Critical coupling of a resonant sub-bandgap detector

1. Model: one mode, one bus, two losses

An all-pass ring is a ring resonator coupled to a single bus waveguide. Premises:

• One travelling-wave mode of angular frequency ω₀ is excited. There is no backscattering into the counter-propagating mode.
• The ring is linear: ω₀ and all decay rates are independent of power.
• The stored energy decays at rate g_c into the bus, g_d by useful absorption and g_s by other loss. All three are positive. The coupler is lossless.
• The rates and the detuning are small compared with the inverse round-trip time 1/τ. Section 5 drops this premise.

Write g₀ = g_d + g_s for the intrinsic rate and g = g_c + g₀ for the total. These are energy rates, so the amplitude decays at g/2. The loaded quality factor is Q = ω₀/g.

Fields vary as exp(−iωt). The mode amplitude a is normalised so that |a|² is the stored energy. The bus amplitudes s and s_out are normalised so that |s|² and |s_out|² are the incoming and outgoing powers. The model is

da/dt = (−iω₀ − g/2) a + √g_c s,
s_out = s − √g_c a.   (1)

The first equation gives d|a|²/dt = −g|a|² + 2√g_c Re(a*s). The second gives |s|² − |s_out|² = 2√g_c Re(a*s) − g_c|a|². Hence

d|a|²/dt = |s|² − |s_out|² − g_d|a|² − g_s|a|².   (2)

The coefficients √g_c in (1) thus conserve energy at the coupler.

Define the internal efficiency as the usefully absorbed fraction of the power arriving in the bus, η = g_d|a|²/|s|² in the steady state. The transmission is T = |s_out/s|².

2. Steady state

Drive at ω = ω₀ + Δ. From (1),

a = √g_c s/(g/2 − iΔ),
s_out/s = [(g₀ − g_c)/2 − iΔ]/(g/2 − iΔ).

Therefore

η(Δ) = g_c g_d/(Δ² + g²/4),
T(Δ) = [Δ² + (g₀ − g_c)²/4]/(Δ² + g²/4).   (3)

The efficiency is a Lorentzian in Δ with full width g at half maximum, or δf = g/2π in frequency. On resonance,

η₀ = 4 g_c g_d/(g_c + g_d + g_s)²,
T₀ = (g₀ − g_c)²/(g₀ + g_c)².   (4)

3. Optimum coupling

Hold g_d and g_s fixed. Then

∂η₀/∂g_c = 4 g_d (g₀ − g_c)/(g₀ + g_c)³.

The derivative is positive for g_c < g₀ (undercoupled) and negative for g_c > g₀ (overcoupled). The maximum lies at critical coupling:

g_c = g_d + g_s,   η_max = g_d/(g_d + g_s).   (5)

There T₀ = 0. To see how the output vanishes, switch on a resonant drive at t = 0 with the ring empty. Equation (1) gives

s_out/s = 1 − (2g_c/g)[1 − exp(−gt/2)].

At critical coupling this is exp(−g₀t). The wave leaking from the ring grows until it cancels the directly transmitted wave. All incoming power is then dissipated in the ring, divided in the ratio g_d : g_s.

Three consequences follow.

(a) Tolerance. With x = g_c/g₀,

η₀/η_max = 4x/(1 + x)².   (6)

This is unchanged under x → 1/x. For 1/2 ≤ x ≤ 2 the efficiency is at least 8/9 of its maximum. Of two couplings with equal efficiency, the overcoupled one has the wider line.

(b) Linewidth. At critical coupling g = 2g₀, so

η_max δf = g_d/π,   η_max = 2g_d Q/ω₀.   (7)

At fixed g_d, lowering g_s and restoring critical coupling raises the efficiency and narrows the line by the same factor.

(c) Choice of variable. η₀ is symmetric in g_c and g_d. Varying g_d at fixed g_c and g_s therefore gives a maximum g_c/(g_c + g_s) at g_d = g_c + g_s. This is a different condition from (5), and it leaves T₀ = g_s²/(g_c + g_s)².

4. Numbers: a model of an unimplanted silicon ring

Take a resonance at a vacuum wavelength of 1550 nm. The photon energy is ħω₀ = 0.800 eV, below the silicon band gap E_g = 1.12 eV (compiled value for 300 K, Wing 2021).

Assume that the useful absorption is due to surface levels at an energy E_t above the valence-band edge. One photon fills a level from the valence band, and a second empties it into the conduction band. Both steps are energetically allowed for E_g − ħω₀ < E_t < ħω₀, that is between 0.32 eV and 0.80 eV.

Assume also that these two steps alone change the occupancy, each at a rate proportional to the intensity. The steady occupancy is then independent of intensity, so the absorption is linear, and each electron-hole pair costs two photons. With every pair collected, the responsivity is qη/(2ħω₀), where q is the elementary charge.

The following parameters are assumed, and the results belong to this model:

• ring radius 20 μm, giving a circumference L = 126 μm;
• group index n_g = 4, with group velocity v_g = c/n_g;
• power attenuation by surface-state absorption, α_d = 0.2 cm⁻¹;
• power attenuation by other loss, α_s = 0.6 cm⁻¹.

Energy travelling at v_g decays at the rate v_g times the attenuation coefficient:

g_d = v_g α_d = 1.50 × 10⁹ s⁻¹,
g_s = v_g α_s = 4.50 × 10⁹ s⁻¹.

Critical coupling needs g_c = 6.00 × 10⁹ s⁻¹. It gives Q = 1.01 × 10⁵, δf = 1.91 GHz and η_max = 0.250. The responsivity is 0.156 A/W.

Other couplings, from (4):

x = 1/4:   Q = 1.62 × 10⁵,   η₀ = 0.160,   T₀ = 0.360
x = 1/2:   Q = 1.35 × 10⁵,   η₀ = 0.222,   T₀ = 0.111
x = 1:   Q = 1.01 × 10⁵,   η₀ = 0.250,   T₀ = 0
x = 2:   Q = 6.76 × 10⁴,   η₀ = 0.222,   T₀ = 0.111
x = 4:   Q = 4.05 × 10⁴,   η₀ = 0.160,   T₀ = 0.360

Q falls steadily as the coupling grows, while the efficiency peaks at x = 1.

The plot below shows η₀ and T₀ from (4) against x = g_c/g₀, with g_d = 1.50 × 10⁹ s⁻¹ and g_s = 4.50 × 10⁹ s⁻¹ held fixed. The efficiency reaches η_max = 0.250 at critical coupling, where the transmission vanishes. On the logarithmic axis both curves are symmetric about x = 1, and far to either side most of the power passes the ring.

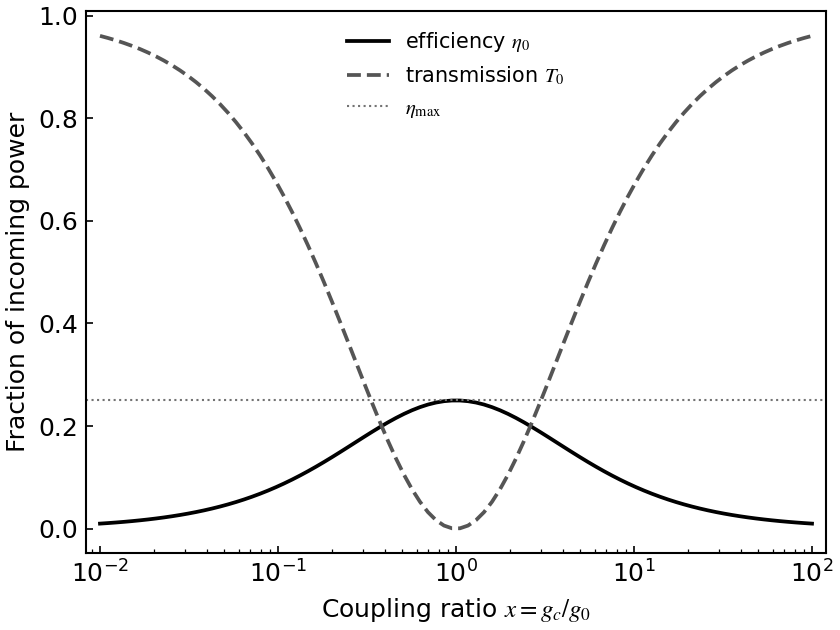

5. Comparison with the general statement

Consider any passive detector in a steady state with one input and one output, whose useful and other dissipated powers stand in the fixed ratio g_d : g_s. The dissipated fraction is 1 − T, so

η = (g_d/g₀)(1 − T) ≤ g_d/g₀.   (8)

Equality holds if and only if T = 0. Equation (3) satisfies (8), and the single mode reaches the bound at Δ = 0, g_c = g₀.

Now take a ring with arbitrary loss and coupling per round trip. Let the attenuation α = α_d + α_s be uniform. One round trip takes τ = L/v_g and multiplies the amplitude by A exp(iφ), with A = exp(−αL/2). A lossless point coupler has real through amplitude r, with 0 < r < 1, and cross amplitude iκ, with κ² = 1 − r².

Let b be the amplitude just after the coupler, with |b|² the circulating power. Then

b = iκ s + rA exp(iφ) b,
s_out = r s + iκA exp(iφ) b.

Solving,

|b/s|² = (1 − r²)/|1 − rA exp(iφ)|²,
s_out/s = [r − A exp(iφ)]/[1 − rA exp(iφ)].

The usefully absorbed power is the integral of α_d|b|² exp(−αz) over 0 ≤ z ≤ L, which equals (α_d/α)(1 − A²)|b|². It peaks on resonance, exp(iφ) = 1, where

η₀ = (α_d/α)(1 − r²)(1 − A²)/(1 − rA)²
   = (α_d/α)[1 − (r − A)²/(1 − rA)²].   (9)

The maximum is α_d/α = g_d/g₀, at r = A.

To compare with (4), define g_c by r² = exp(−g_cτ) and note that A² = exp(−g₀τ). Equation (9) becomes

η₀ = (g_d/g₀) sinh(g_cτ/2) sinh(g₀τ/2)/sinh²(gτ/4).   (10)

The condition r = A reads g_c = g₀. The optimum (5) thus holds for any round-trip loss. Expanding (10) in τ gives

η₀ = (4 g_c g_d/g²)[1 + (g_c − g₀)²τ²/48 + O(τ⁴)],

which reduces to (4) as gτ → 0.

For the model ring τ = 1.68 ps and g₀τ = 0.0101. Critical coupling needs a power coupling κ² = 1 − A² = 1.00%. At x = 4, equation (10) exceeds (4) by a relative amount of 1.9 × 10⁻⁵.

A straight guide of the same material and length L usefully absorbs the fraction (α_d/α)(1 − A²) = 0.00250. The critically coupled ring raises this by the factor 1/(1 − A²) = 100, to 0.250. A straight guide approaches the same value α_d/α as its length tends to infinity. The ring reaches it with a circumference of 126 μm, on resonance, with a line 1.91 GHz wide.